Series-resistance face conductance between a silicon cell and an oxide cell

A finite-volume thermal model stores one temperature per cell and needs a conductance for each face between neighbours. When the face separates unlike materials, this conductance follows from adding thermal resistances along the heat path. Two cells between two planes of fixed temperature are enough to derive the value, to show that no other value gives the correct heat flux, and to put numbers on the alternatives.

1. Premises and conventions

Heat flows along x through a constant area A. Cell 1 has thickness d₁ and uniform conductivity k₁; cell 2 has thickness d₂ and uniform conductivity k₂. Both conductivities are positive and independent of temperature. The cells meet at a plane face, which coincides with the material interface. The state is steady, and no heat is released in the cells or at the interface.

The heat flux q, a power per area, is positive from cell 1 towards cell 2. Fourier's law reads q = −k dT/dx. The interface has a resistance R ≥ 0, defined per area by

T₋ − T₊ = q R,

where T₋ and T₊ are the temperatures on its cell 1 side and its cell 2 side. The temperatures T₁ and T₂ belong to the cell centres. The face conductance G is defined by

q A = G (T₁ − T₂).

Thus G is a power per kelvin, while R is an area times a temperature difference per power.

2. The general statement

Energy conservation without sources gives dq/dx = 0, and the same q crosses the interface. Dividing Fourier's law by k and integrating from the centre of cell 1 to the centre of cell 2, with the interface jump added, gives

T₁ − T₂ = q [ ∫ dx/k(x) + R ].

The integral runs over half of each cell. With uniform conductivities its two parts are

r₁ = d₁/(2k₁) and r₂ = d₂/(2k₂).

The face conductance is therefore

G = A/(r₁ + R + r₂) = A/[d₁/(2k₁) + R + d₂/(2k₂)].

The quantities that add are resistances, because one flux passes through all three elements while their temperature drops accumulate.

Within each cell q/k is constant, so the temperature is linear in x. The mean of a linear function over an interval equals its value at the midpoint. Under the stated premises T₁ and T₂ are thus both centre temperatures and cell averages, and G serves either reading of the stored unknowns.

3. The two-cell model

Let the outer plane of cell 1 be held at T_L and the outer plane of cell 2 at T_R. Half a cell lies between each plane and the nearest centre, so the boundary conductances per area are

h₁ = 1/r₁ and h₂ = 1/r₂.

Leave the conductance per area of the middle face open for the moment and call it g. The steady energy balances of the two cells are

h₁(T_L − T₁) = g(T₁ − T₂),
g(T₁ − T₂) = h₂(T₂ − T_R).

Collecting the unknowns gives two linear equations:

(h₁ + g)T₁ − gT₂ = h₁T_L,
−gT₁ + (h₂ + g)T₂ = h₂T_R.

Their determinant is

D = h₁h₂ + g(h₁ + h₂),

which is positive for positive conductances. Cramer's rule yields

T₁ = [h₁(h₂ + g)T_L + g h₂T_R]/D,
T₂ = [g h₁T_L + h₂(h₁ + g)T_R]/D.

On subtraction the terms g h₁T_L and g h₂T_R cancel, which leaves

T₁ − T₂ = h₁h₂(T_L − T_R)/D.

Multiplying by g and dividing numerator and denominator by g h₁h₂ gives the flux of the discrete model:

q = (T_L − T_R)/(r₁ + 1/g + r₂).

The continuous problem between the same planes contains two full cells and one interface. Integrating dx/k over the whole path gives its flux:

q = (T_L − T_R)/(2r₁ + R + 2r₂).

For T_L ≠ T_R the two fluxes agree if and only if

1/g = r₁ + R + r₂.

This is the general face law, since G = gA. The two-cell model thus establishes more than sufficiency: at fixed half-cell boundary conductances, any other value of g gives a wrong flux.

With this g, the boundary balances return

T₁ = T_L − q r₁ and T₂ = T_R + q r₂.

These are the values of the continuous piecewise linear profile at the two centres. The discrete model therefore reproduces the flux and both centre temperatures without discretisation error.

4. Silicon next to buried oxide

Take cell 1 in the silicon handle of a buried-oxide wafer and cell 2 in the adjoining silicon dioxide. The silicon conductivity is 130 W/(m K), a compiled value from the Ioffe Institute. The oxide conductivity is an assumed 1.4 W/(m K), and the interface resistance is an assumed 0.01 mm² K/W. The following results belong to this model.

The silicon cell is 2000 nm thick and the oxide cell 400 nm. The face is a square of side 5000 nm. The outer planes are held at T_L = 310 K and T_R = 300 K.

The three resistances between the centres are

r₁ = 0.00769 mm² K/W,
R = 0.01 mm² K/W,
r₂ = 0.143 mm² K/W.

Their sum is 0.161 mm² K/W, and the face conductance is

G = 1.56 × 10⁻⁴ W/K.

The oxide half-cell supplies 89.0 % of the resistance between the centres, the interface 6.23 % and the silicon half-cell 4.79 %. The thicker cell contributes the smallest part because resistance depends on the ratio of thickness to conductivity.

The flux through the pair is q = 32.1 W/mm². The temperatures in order along x are

outer silicon plane: 310 K,
silicon centre: 309.75 K,
silicon side of the interface: 309.51 K,
oxide side of the interface: 309.18 K,
oxide centre: 304.59 K,
outer oxide plane: 300 K.

The two interface temperatures are not unknowns of the discrete system. They follow after its solution from

T₋ = T₁ − q r₁ and T₊ = T₂ + q r₂.

Their difference is q R, as the definition of R requires.

5. What other averages do

Let z denote the resistance per area that a rule assigns to the middle face. The discrete flux is then

q(z) = (T_L − T_R)/(r₁ + z + r₂).

For T_L > T_R it decreases as z increases. Too small a face resistance gives too large a flux, and the reverse holds as well.

One alternative averages the conductivity with the thicknesses as weights,

k_a = (d₁k₁ + d₂k₂)/(d₁ + d₂),

and applies it over the centre distance (d₁ + d₂)/2. With the interface retained, its face resistance is

z_a = (d₁ + d₂)²/[2(d₁k₁ + d₂k₂)] + R.

Subtracting it from the series value gives

(r₁ + R + r₂) − z_a = d₁d₂(k₁ − k₂)²/[2k₁k₂(d₁k₁ + d₂k₂)].

The right side is positive for k₁ ≠ k₂, so this arithmetic rule underestimates the face resistance for every pair of unlike conductivities. It corresponds to materials lying side by side under a common temperature difference, whereas here they lie one behind the other under a common flux.

A second alternative uses the harmonic mean without thickness weights,

k_h = 2k₁k₂/(k₁ + k₂),

over the same centre distance. Its face resistance is

z_h = (d₁ + d₂)/(2k_h) + R,

and its deviation from the series value is

z_h − (r₁ + R + r₂) = (d₁ − d₂)(k₁ − k₂)/(4k₁k₂).

This vanishes when the thicknesses are equal or the conductivities are equal. In the present pair the silicon cell is both thicker and more conductive, so the deviation is positive and the flux comes out too small.

A third alternative keeps the two half-cells but drops the interface, z₀ = r₁ + r₂. The four choices give, for the same outer temperatures:

Series rule: z = 0.161 mm² K/W; q = 32.1 W/mm²; ratio to the continuous flux 1.

Arithmetic mean, with R: z = 0.0211 mm² K/W; q = 58.3 W/mm²; ratio 1.81.

Unweighted harmonic mean, with R: z = 0.443 mm² K/W; q = 16.8 W/mm²; ratio 0.524.

Half-cells without R: z = 0.151 mm² K/W; q = 33.2 W/mm²; ratio 1.03.

All four discrete systems conserve energy, because each uses one flux for both cells at the shared face. Conservation alone therefore does not select the face conductance; agreement with the continuous solution does.

Agreement with the continuous solution is tested by dividing the flux of each rule by the continuous flux, plotted here against the silicon thickness d₁ for d₂ = 400 nm, k₁ = 130 W/(m K), k₂ = 1.4 W/(m K) and R = 0.01 mm² K/W. The unweighted harmonic mean meets the series rule only at equal thicknesses, giving too large a flux for thinner silicon and too small a flux for thicker silicon. The arithmetic mean stays well above the series rule over the whole range, while omitting R leaves a small excess.

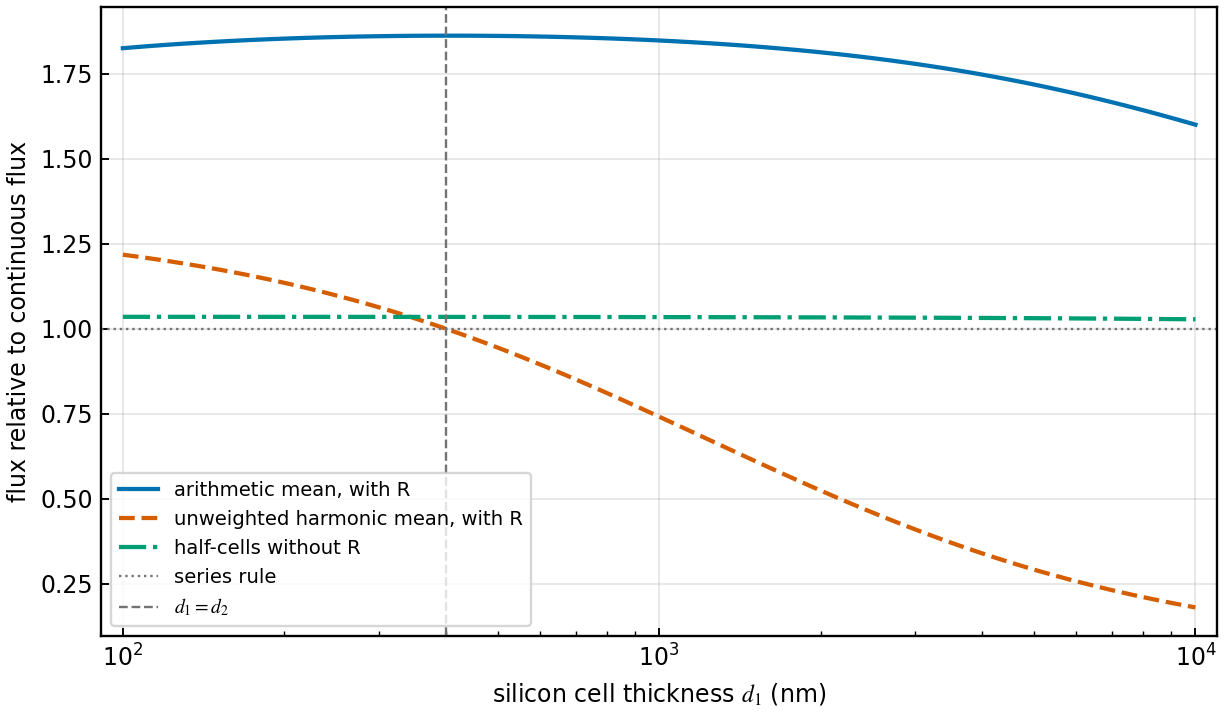

6. Equal cells and effective conductivity

Define an effective face conductivity k_f by writing the conductance over the centre distance:

G = k_f A/[(d₁ + d₂)/2].

Comparison with the series formula gives

k_f = (d₁ + d₂)/(d₁/k₁ + 2R + d₂/k₂).

For R = 0 this is the harmonic mean of k₁ and k₂ with the thicknesses as weights. If in addition d₁ = d₂ = d, the weights cancel:

k_f = 2k₁k₂/(k₁ + k₂) = k_h and G = k_h A/d.

It is thus the effective conductivity that becomes the harmonic mean, while the conductance also carries the factor A/d.

For equal cells with an interface, the reciprocal form separates the two contributions:

1/k_f = 1/k_h + R/d.

At fixed R > 0, k_f falls as d is reduced. An interface resistance therefore cannot be replaced by one grid-independent face conductivity. Storing R itself keeps the interface the same when the grid changes.

Two limits show which material controls the face. As k₁ grows without bound at fixed d₁, r₁ tends to zero and G tends to A/(R + r₂). As k₂ tends to zero at fixed d₂, r₂ grows without bound and G tends to zero. For finite positive conductivities the sum r₁ + R + r₂ exceeds r₂, hence G < 2k₂A/d₂. However well the silicon conducts, the face cannot conduct better than the oxide half-cell by itself.

7. From two cells to a chain

Consider any finite chain of cells, each with uniform conductivity, between two planes of fixed temperature. Assign the series conductance to every inner face, with R = 0 where no interface resistance is present, and half-cell conductances to the ends.

The continuous solution has one constant flux. By the integration of section 2, its centre temperatures give this flux at every face. They therefore satisfy every discrete energy balance.

The discrete solution is also unique. Let e_i be the difference between two solutions for the same end temperatures. It obeys the balances with zero end values. Multiplying the balance of cell i by e_i and summing over the cells gives

Σ g_f (Δe)_f² = 0,

where the sum includes the two boundary faces, g_f is the conductance per area of a face and (Δe)_f is the difference across it. Every g_f is positive, so every difference vanishes. The end values are zero, hence all e_i are zero. The discrete centre temperatures therefore equal the continuous ones for any number of cells and any choice of thicknesses.

Halving both cells of the wafer model gives a direct check. The chain then has four cells and five conductances. From the silicon plane to the oxide plane, the resistances per area are

r₁/2, r₁, r₁/2 + R + r₂/2, r₂, r₂/2.

Their sum is 2r₁ + R + 2r₂, as before. Solving the four balances gives q = 32.1 W/mm², the flux of the two-cell model. The interface appears once in both chains, because refinement divides the materials and leaves the number of interfaces unchanged.

8. Why the source-free premise matters

Let heat now be released uniformly at power densities s₁ and s₂ in the two cells, and let q_f be the flux at their common face. At distance y from the face, the flux is q_f − s₁y in cell 1 and q_f + s₂y in cell 2. Integrating flux over conductivity from centre to centre gives

T₁ − T₂ = q_f(r₁ + R + r₂) − s₁d₁²/(8k₁) + s₂d₂²/(8k₂).

Solving for the face flux,

q_f = [T₁ − T₂ + s₁d₁²/(8k₁) − s₂d₂²/(8k₂)]/(r₁ + R + r₂).

The source terms vanish for s₁ = s₂ = 0, and the series law returns. With sources, the centre temperature difference alone does not fix the face flux.

Set s₂ = 0 and T₁ = T₂ as an example. The source-free law gives zero flux, but the integrated relation gives

q_f/(s₁d₁) = r₁/[4(r₁ + R + r₂)].

For the wafer model this is 1.20 % of the heat released in the silicon cell. Here T₁ and T₂ are centre temperatures; with sources the profiles are parabolic, and centre values and cell averages no longer coincide.

9. Problems

Problem 1. Which oxide thickness has the same resistance per area as the interface in the wafer model?

Solution. Equating t/k₂ to R gives t = k₂R = 14 nm.

Problem 2. The oxide cell keeps its thickness. How thick must the silicon cell be for the two half-cells to contribute equally to the face resistance?

Solution. The condition r₁ = r₂ gives d₁ = d₂k₁/k₂ = 3.71 × 10⁴ nm.

Problem 3. Which interface resistance would take half of the temperature difference between the original cell centres?

Solution. The common flux makes each temperature drop proportional to its resistance. The condition R = r₁ + r₂ gives R = 0.151 mm² K/W.